\section*{Drift of $\mathrm{Ar}^+$ in argon: momentum transfer and resonant charge exchange}

\subsection*{Problem}

Argon process gas at pressure $p=3$ Pa and temperature $T=300$ K fills a region with a steady, uniform electric field $E=5$ V/cm. Singly charged argon ions drift along the field and undergo resonant charge exchange,
\begin{equation}
\mathrm{Ar}^+_{\text{fast}}+\mathrm{Ar}_{\text{slow}}\;\rightarrow\;\mathrm{Ar}_{\text{fast}}+\mathrm{Ar}^+_{\text{slow}} .
\end{equation}
Ion and atom are given the same mass $M=39.95$ amu.

The collision model has one parameter, an assumed critical impact parameter $b_c=0.55$ nm, independent of speed. For $b<b_c$ the electron changes partner with probability $P=1/2$; for $b>b_c$ it stays, so $P=0$. The nuclei pass each other on straight lines. Gas atoms are at rest before a collision, collisions are instantaneous and local, and charge exchange is the sole collision process.

\begin{enumerate}
\item[(a)] Derive the relation between the momentum transfer cross section $\sigma_m$ and the charge-exchange cross section $\sigma_{cx}$, and evaluate both.
\item[(b)] Find the mean free path between exchanges and the drift speed of the ions.
\item[(c)] Check that the friction calculated with $\sigma_m$ balances the electric force, and find the momentum transfer frequency.
\item[(d)] Find the mean energy of the fast atoms produced, and the drift speed that results if $\sigma_m$ is mistaken for the exchange cross section.
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) The two cross sections.}
Let $\mathbf g=\mathbf v_{\text{ion}}-\mathbf v_{\text{atom}}$ be the relative velocity before the collision. The scattering angle $\theta$ is the angle between $\mathbf g$ and the same difference, ion minus atom, after the collision. The label ``ion'' follows the charge, not the nucleus. With this convention,
\begin{equation}
\sigma_m=\int_0^\infty \left\langle 1-\cos\theta\right\rangle\,2\pi b\,db ,
\qquad
\sigma_{cx}=\int_0^\infty P(b)\,2\pi b\,db ,
\label{eq:def}
\end{equation}
where the angle brackets average over the two outcomes, exchange and no exchange.

On a straight path both nuclei keep their velocities. If the electron stays, the ion is the same nucleus as before, the relative velocity is still $\mathbf g$, and $\theta=0$. If the electron changes partner, the former atom is now the ion. The difference ion minus atom becomes $-\mathbf g$, so $\theta=\pi$ and $1-\cos\theta=2$. Therefore
\begin{equation}
\left\langle 1-\cos\theta\right\rangle=(1-P)\cdot 0+P\cdot 2=2P ,
\end{equation}
and Eq.~\eqref{eq:def} gives
\begin{equation}
\boxed{\;\sigma_m=2\,\sigma_{cx}\;}
\label{eq:main}
\end{equation}
This step holds for any function $P(b)$ with a finite $\sigma_{cx}$, provided that the paths are straight.

The role of the straight path can be made explicit. Suppose that the nuclei are deflected through an angle $\chi(b)$ in the centre-of-mass frame. Without exchange $\cos\theta=\cos\chi$; with exchange the relative velocity is reversed and $\cos\theta=-\cos\chi$. Then
\begin{equation}
\left\langle 1-\cos\theta\right\rangle
=(1-P)(1-\cos\chi)+P(1+\cos\chi)
=2P+(1-2P)(1-\cos\chi),
\end{equation}
and hence
\begin{equation}
\sigma_m=2\sigma_{cx}+\int_0^\infty (1-2P)(1-\cos\chi)\,2\pi b\,db .
\label{eq:corr}
\end{equation}
Where $P=1/2$, the factor $1-2P$ removes the correction, whatever the deflection. In the present model a deflection inside $b_c$ would thus leave Eq.~\eqref{eq:main} intact. A deflection outside $b_c$, where $P=0$, would add a positive term. With straight paths this term is zero.

For the given $P(b)$ the exchange cross section is half the area of the disc of radius $b_c$:
\begin{equation}
\sigma_{cx}=\frac{\pi b_c^2}{2}
=\frac{\pi\,(0.55\,\mathrm{nm})^2}{2}
=0.475\,\mathrm{nm^2},
\qquad
\sigma_m=2\sigma_{cx}=0.950\,\mathrm{nm^2}.
\end{equation}

\paragraph{Why the factor two does not double the force.}
The momentum lost by an ion can be counted in two ways. For an ion of speed $v$ and an atom at rest, the centre of mass moves at $v/2$. After scattering through $\theta$, the ion velocity along the original direction is $(v/2)(1+\cos\theta)$, so the ion loses the momentum
\begin{equation}
\Delta p=Mv-\frac{Mv}{2}(1+\cos\theta)
=\mu v(1-\cos\theta),
\qquad \mu=\frac{M}{2},
\end{equation}
where $\mu$ is the reduced mass. With gas density $n$, an ion sweeps out targets at the rate $nv$ per unit cross section. The mean friction force on it is
\begin{equation}
F=\mu\,n\,\sigma_m v^2 .
\label{eq:f1}
\end{equation}
In the laboratory picture, each exchange replaces an ion of momentum $Mv$ by one at rest. Exchanges occur at the rate $n\sigma_{cx}v$, which gives
\begin{equation}
F=M\,n\,\sigma_{cx}v^2 .
\label{eq:f2}
\end{equation}
The two forces agree because $\mu\sigma_m=(M/2)(2\sigma_{cx})=M\sigma_{cx}$. The reduced mass goes with $\sigma_m$, and the full ion mass goes with $\sigma_{cx}$.

\paragraph{(b) Mean free path and drift speed.}
The ideal gas law gives the density
\begin{equation}
n=\frac{p}{k_BT}
=\frac{3\,\mathrm{Pa}}{(1.38 \times 10^{-23}\,\mathrm{J/K})(300\,\mathrm{K})}
=7.24 \times 10^{20}\,\mathrm{m^{-3}} .
\end{equation}
The distance between exchanges is governed by $\sigma_{cx}$, since this cross section counts events:
\begin{equation}
\lambda=\frac{1}{n\sigma_{cx}}=2.91\,\mathrm{mm}.
\end{equation}

Each new ion starts at rest and moves along the field with the acceleration
\begin{equation}
a=\frac{eE}{M}
=\frac{(1.60 \times 10^{-19}\,\mathrm{C})(500\,\mathrm{V/m})}{6.63 \times 10^{-26}\,\mathrm{kg}}
=1.21 \times 10^{9}\,\mathrm{m/s^2}.
\end{equation}
The chance of an exchange in a length $dx$ is $dx/\lambda$, so the free path has the probability density $e^{-x/\lambda}/\lambda$ and the mean $\lambda$. A path $x$ takes the time $t=\sqrt{2x/a}$. With $y=x/\lambda$, the mean flight time is
\begin{equation}
\langle t\rangle
=\sqrt{\frac{2\lambda}{a}}\int_0^\infty \sqrt{y}\,e^{-y}\,dy
=\sqrt{\frac{2\lambda}{a}}\;\frac{\sqrt\pi}{2}
=\sqrt{\frac{\pi\lambda}{2a}}
=1.94\,\mathrm{\mu s}.
\end{equation}
Over many flights the charge advances by $\lambda$ per mean flight time. The drift speed is therefore
\begin{equation}
u=\frac{\lambda}{\langle t\rangle}
=\sqrt{\frac{2a\lambda}{\pi}}
=\sqrt{\frac{2eE}{\pi M n\sigma_{cx}}}
=1490\,\mathrm{m/s}.
\label{eq:u}
\end{equation}
The units agree: $a\lambda$ has the unit $(\mathrm{m/s^2})\,\mathrm{m}=\mathrm{m^2/s^2}$, and its root is a speed. Since $\lambda\propto 1/n$, the drift speed scales as $\sqrt{E/n}$.

\paragraph{(c) Momentum balance.}
The friction force depends on the square of the speed, so its average needs $\langle v^2\rangle$, taken over time. During one flight $v=at'$, where $t'$ runs from 0 to $t$, and the integral of $v^2$ over the flight is $a^2t^3/3$. Averaging over the free paths gives
\begin{equation}
\langle v^2\rangle=\frac{a^2\langle t^3\rangle}{3\langle t\rangle}
=\frac{2a\lambda}{3}\;
\frac{\int_0^\infty y^{3/2}e^{-y}\,dy}{\int_0^\infty y^{1/2}e^{-y}\,dy}
=\frac{2a\lambda}{3}\cdot\frac{3}{2}=a\lambda .
\end{equation}
Insert this in Eq.~\eqref{eq:f1}:
\begin{equation}
\langle F\rangle=\frac{M}{2}\,n\,\sigma_m\,a\lambda
=5\,\mathrm{eV/cm}.
\end{equation}
The electric force is $eE=5\,\mathrm{eV/cm}$. The forces balance, as a steady drift requires. Had $\sigma_{cx}$ been put in place of $\sigma_m$ next to the reduced mass, the friction would have come out at half the electric force.

Define the momentum transfer frequency $\nu_m$ of the drifting ions by $Mu\,\nu_m=eE$. Then Eq.~\eqref{eq:u} yields
\begin{equation}
\nu_m=\frac{a}{u}=\frac{\pi}{2}\,\frac{u}{\lambda}
=808\,\mathrm{ms^{-1}},
\end{equation}
whereas the exchange rate per ion is
\begin{equation}
\nu_{cx}=\frac{u}{\lambda}=514\,\mathrm{ms^{-1}}.
\end{equation}
The ratio $\pi/2$ is separate from the factor 2 in Eq.~\eqref{eq:main}. It arises because an ion loses on average the momentum $Ma\langle t\rangle$ at an exchange, and this is $\pi/2$ times the drift momentum $Mu$.

\paragraph{(d) Fast atoms, and the effect of a mistaken cross section.}
An ion that has travelled a path $x$ from rest has the kinetic energy $eEx$. At the exchange its nucleus continues as a neutral atom with this energy. The mean of $x$ is $\lambda$, so the mean energy of the fast atoms is
\begin{equation}
\langle K\rangle=eE\lambda
=(5\,\mathrm{eV/cm})(0.291\,\mathrm{cm})
=1.45\,\mathrm{eV}.
\end{equation}
The thermal energy $k_BT=0.0259\,\mathrm{eV}$ is 0.0178 times this energy. The premise of atoms at rest sets this ratio to zero.

If $\sigma_m$ is mistaken for the exchange cross section in Eq.~\eqref{eq:u}, the free path is halved and the drift speed falls by the factor $\sqrt2$:
\begin{equation}
u_{\text{wrong}}=\sqrt{\frac{2eE}{\pi M n\sigma_m}}
=\frac{u}{\sqrt2}
=1060\,\mathrm{m/s}.
\end{equation}
The same slip halves the calculated energy of the fast atoms, to $0.726\,\mathrm{eV}$.

The drift speed calculated with $\sigma_m$ in place of $\sigma_{cx}$ lies below $u$ by the same factor $\sqrt2$ at every field. Both speeds are plotted against $E$ for argon at $p=3$ Pa and $T=300$ K, with $b_c=0.55$ nm. Both rise as $\sqrt E$, so the gap between them widens in m/s as the field grows.

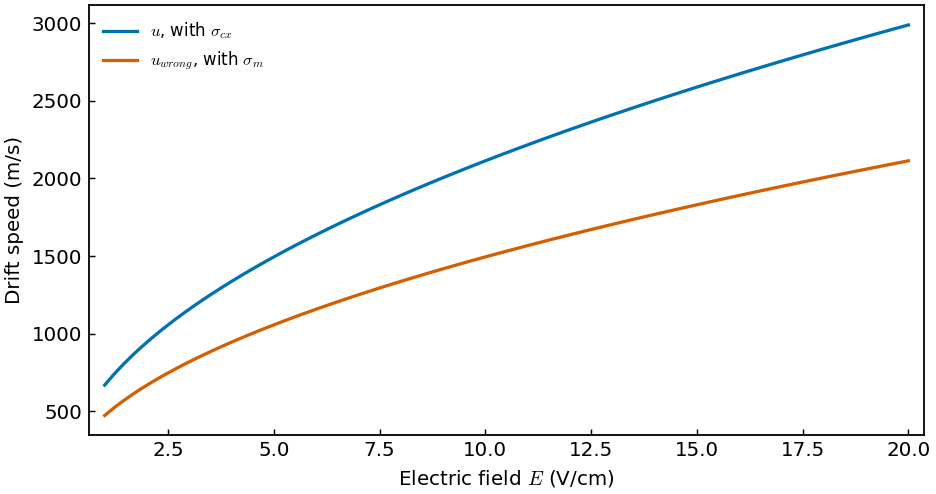

\subsection*{Results}

\begin{center}
\begin{tabular}{ll}
Charge-exchange cross section $\sigma_{cx}$ & 0.475 nm$^2$\\
Momentum transfer cross section $\sigma_m$ & 0.950 nm$^2$\\
Mean free path between exchanges $\lambda$ & 2.91 mm\\
Drift speed $u$ & 1490 m/s\\
Momentum transfer frequency $\nu_m$ & 808 ms$^{-1}$\\
Mean energy of the fast atoms $\langle K\rangle$ & 1.45 eV
\end{tabular}
\end{center}

These values rest on the assumed $b_c$ and belong to the model. The relation $\sigma_m=2\sigma_{cx}$ does not depend on the value of $b_c$. A cross section entered in a drift or sheath model therefore has to be identified first: $\sigma_{cx}$ sets the distance between exchanges, and $\sigma_m$ sets the friction together with the reduced mass $M/2$.